Parallel-momentum conservation and the effective tunnel barrier

Lecturer: Conventions first. The interface is flat, and z points from the channel into the oxide, which fills 0 < z < t. Energies count from the conduction-band edge of the channel. The oxide band edge lies at a constant φ. The oxide band is parabolic with isotropic mass m_ox and has its minimum at zero in-plane wave vector. An electron in a channel subband has in-plane wave vector k and energy E = E_z + E∥, with E∥ = ħ²k²/(2m∥). The bound motion along z is taken to be the same for all k. I write B = φ − E_z > 0 for the barrier seen from the subband bottom.

PROBLEM 1. Find the decay constant κ of the wave function in the oxide for an electron of total energy E and in-plane wave vector k.

Solution

Student: Why may I carry k from the channel into the oxide? The two materials have different masses.

Lecturer: The potential and the masses depend on z alone. The Hamiltonian therefore commutes with every in-plane translation, and k is conserved. The in-plane velocity ħk/m does change, because the mass does.

Student: Then I write ψ = exp(ik·r) χ(z), with r in the plane, and the oxide equation becomes

−(ħ²/2m_ox)(χ″ − k²χ) + φχ = Eχ.

Lecturer: Rearranged, it reads χ″ = κ²χ, with

κ² = 2m_ox(φ − E)/ħ² + k².

The decaying solution is χ ∝ exp(−κz) when κ² > 0. At fixed total energy, a larger k makes the decay steeper.

PROBLEM 2. Express κ through E_z and E∥, and read off the effective barrier.

Solution

Student: The total energy contains E∥. Why doesn't the barrier simply drop by E∥?

Lecturer: Because k has to be paid for inside the oxide as well. Substitute E = E_z + E∥ and k² = 2m∥E∥/ħ²:

κ² = (2m_ox/ħ²)[φ − E_z − E∥ + (m∥/m_ox)E∥].

Collecting the terms in E∥ gives

κ² = (2m_ox/ħ²)(B − gE∥), with g = 1 − m∥/m_ox.

The effective barrier is φ − E_z − gE∥.

Student: And if I argue that motion along z is separate, so that E∥ should drop out?

Lecturer: That requires g = 0, which means equal masses. For m∥ < m_ox, the in-plane motion costs (m∥/m_ox)E∥ in the oxide, less than the E∥ it held in the channel. The difference gE∥ is released to the motion along z. For m∥ > m_ox, g is negative and the effective barrier grows with E∥.

PROBLEM 3. Take the transmission D as the ratio of |χ|² at the two oxide faces for the decaying wave. Find how D depends on E∥ to first order in the exponent.

Solution

Student: The ratio is D = exp(−2κt). At the subband bottom κ₀ = √(2m_ox B)/ħ, so D₀ = exp(−2κ₀t).

Lecturer: Now differentiate κ² = (2m_ox/ħ²)(B − gE∥) with respect to E∥. At E∥ = 0 this gives dκ/dE∥ = −g m_ox/(ħ²κ₀). Multiplying by −2t yields the slope of ln D, and so

D ≈ D₀ exp(gE∥/E₀), with 1/E₀ = 2m_ox t/(ħ²κ₀).

Student: Can I see what E₀ means without the masses?

Lecturer: Use ħ²κ₀² = 2m_ox B. Then E₀ = B/(κ₀t). In the linear form, lowering the effective barrier by E₀ multiplies D by e.

Student: In which direction does the linear form err?

Lecturer: Put x = gE∥/B, so that κ = κ₀√(1 − x). For x ≤ 1 we have √(1 − x) ≤ 1 − x/2, since the square of the right side exceeds 1 − x by x²/4. The true κ is therefore at most its linear form, and the linear form never overstates exp(−2κt).

PROBLEM 4. The subband is filled according to Boltzmann statistics at temperature T. Find the mean transmission ⟨D⟩ from the linear form.

Solution

Student: Shouldn't fast electrons count more, because they hit the interface more often?

Lecturer: Hits come from the motion along z, which we took to be the same for all k. Every electron in the subband has the same attempt rate, so the leakage is proportional to the plain average of D.

Student: Then I need the weight of each E∥. In two dimensions the states between k and k + dk number in proportion to k dk, hence to dE∥. The normalised weight is exp(−E∥/k_BT)/(k_BT).

Lecturer: The mean is then

⟨D⟩ = (D₀/k_BT) ∫₀^∞ exp[−E∥(1/k_BT − g/E₀)] dE∥ = D₀/(1 − g k_BT/E₀).

The integral converges if g k_BT < E₀.

Student: The mean of E∥ is k_BT. Could I just evaluate D there?

Lecturer: You would get D₀ exp(y), with y = g k_BT/E₀. Since exp(−y) ≥ 1 − y, that value cannot exceed D₀/(1 − y) for y < 1. For negative g, the formula gives ⟨D⟩ < D₀.

PROBLEM 5. A valley has its minimum at in-plane wave vector k₀. Compare its κ² with that of a valley centred at zero, with equal B and equal energy ε(q) above the minimum, where q is measured from the minimum and ε(q) = ε(−q).

Solution

Student: An electron at the valley minimum has zero group velocity. Why should k₀ cost anything?

Lecturer: Translation symmetry conserves the wave vector, and it is the wave vector that enters the oxide equation. With k = k₀ + q, Problem 1 gives

κ² = (2m_ox/ħ²)(B − ε) + q² + k₀² + 2k₀·q.

At the valley minimum q = 0, and

κ_v² = κ₀² + k₀².

This equals the effect of raising the barrier by ħ²k₀²/(2m_ox).

Student: Is κ² raised by k₀² for every electron in the valley?

Lecturer: No. The cross term 2k₀·q adds to the shift or subtracts from it. It cancels when κ² is averaged over q and −q, and then the rise is k₀² again. For the transmission at the minimum,

D_v/D₀ = exp[−2t(κ_v − κ₀)] = exp[−2t k₀²/(κ_v + κ₀)].

PROBLEM 6. Apply the chain to a model semiconductor channel with assumed m∥ = 0.05 m₀ (m₀ is the free-electron mass) at 300 K. The oxide is a model barrier with assumed m_ox = 0.25 m₀, φ = 2.2 eV and t = 3 nm. The subband energy is assumed to be E_z = 0.2 eV. Then treat a model valley with the same B and an assumed k₀ = 2 nm⁻¹.

Solution

Student: I start with the masses: g = 1 − 0.05/0.25 = 0.800. The barrier from the subband bottom is B = 2.0 eV.

Lecturer: Next come the decay constant and the energy scale:

κ₀ = 3.62 nm⁻¹
E₀ = 184 meV
D₀ = 3.63 × 10⁻¹⁰

Student: With k_BT = 25.9 meV, I get g k_BT/E₀ = 0.112. The mean is ⟨D⟩ = D₀/(1 − 0.112) = 4.09 × 10⁻¹⁰.

Lecturer: So thermal in-plane motion raises the model's leakage by 12.7 percent over that of electrons at the subband bottom.

Student: What would my two earlier objections have given?

Lecturer: Here is ⟨D⟩/D₀ for each choice:

E∥ ignored, g = 0: 1
k conserved, g = 0.800: 1.127
E∥ fully credited, g = 1: 1.163

The conserved-k result lies between the other two, because 0 < g < 1.

Problem 4's thermal average, ⟨D⟩ = D₀/(1 − g k_BT/E₀), is plotted as ⟨D⟩/D₀ against the channel mass m∥, with T = 300 K, m_ox = 0.25 m₀, B = 2.0 eV and t = 3 nm held fixed. The curve starts at the fully credited value for vanishing m∥ and falls as the channel mass grows. It crosses 1 at equal masses, and for a heavier channel mass in-plane motion lowers the mean transmission.

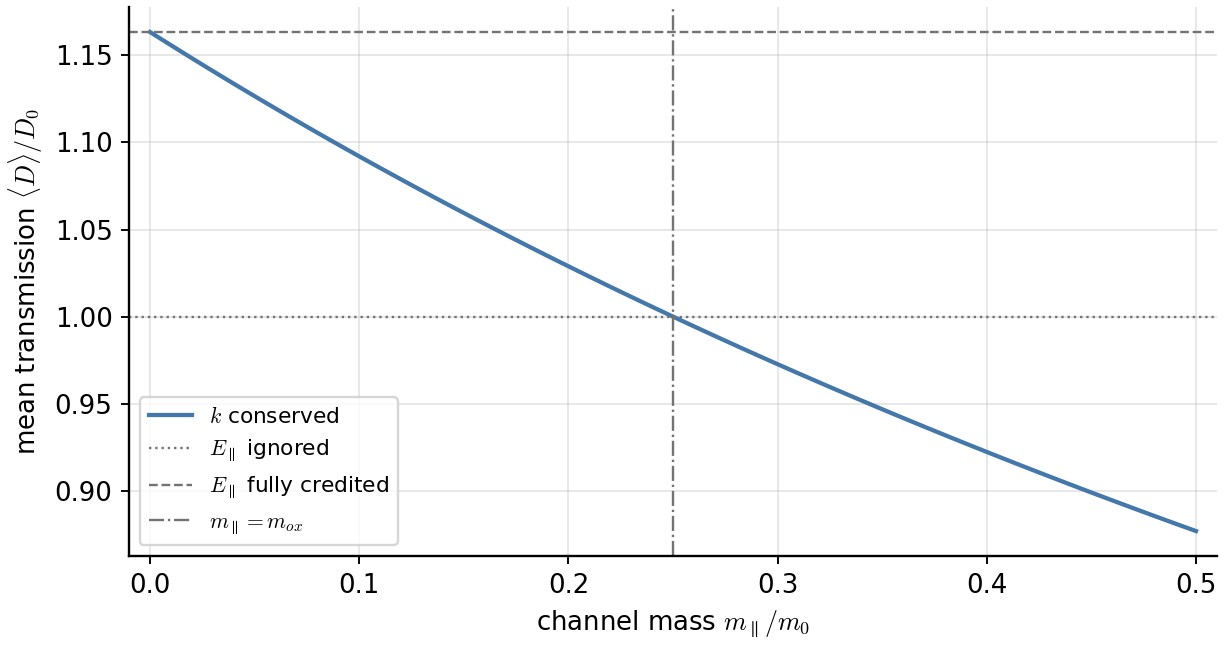

Student: I still distrust the linear exponent.

Lecturer: Then keep the full square root in κ and average exp(−2κt) numerically up to E∥ = 40 k_BT, which lies below the energy B/g where the effective barrier vanishes. The ratio becomes 1.1275, against 1.1266 from the formula. The full average is higher by 0.075 percent, in the direction Problem 3 predicts.

Student: And the displaced valley?

Lecturer: At its minimum, κ_v = √(κ₀² + k₀²) = 4.14 nm⁻¹. The displacement acts like an extra barrier of 0.610 eV, and D_v/D₀ = 0.0454. At equal B, an electron at the minimum of this model valley tunnels less readily than one at the bottom of the centred valley, by that factor.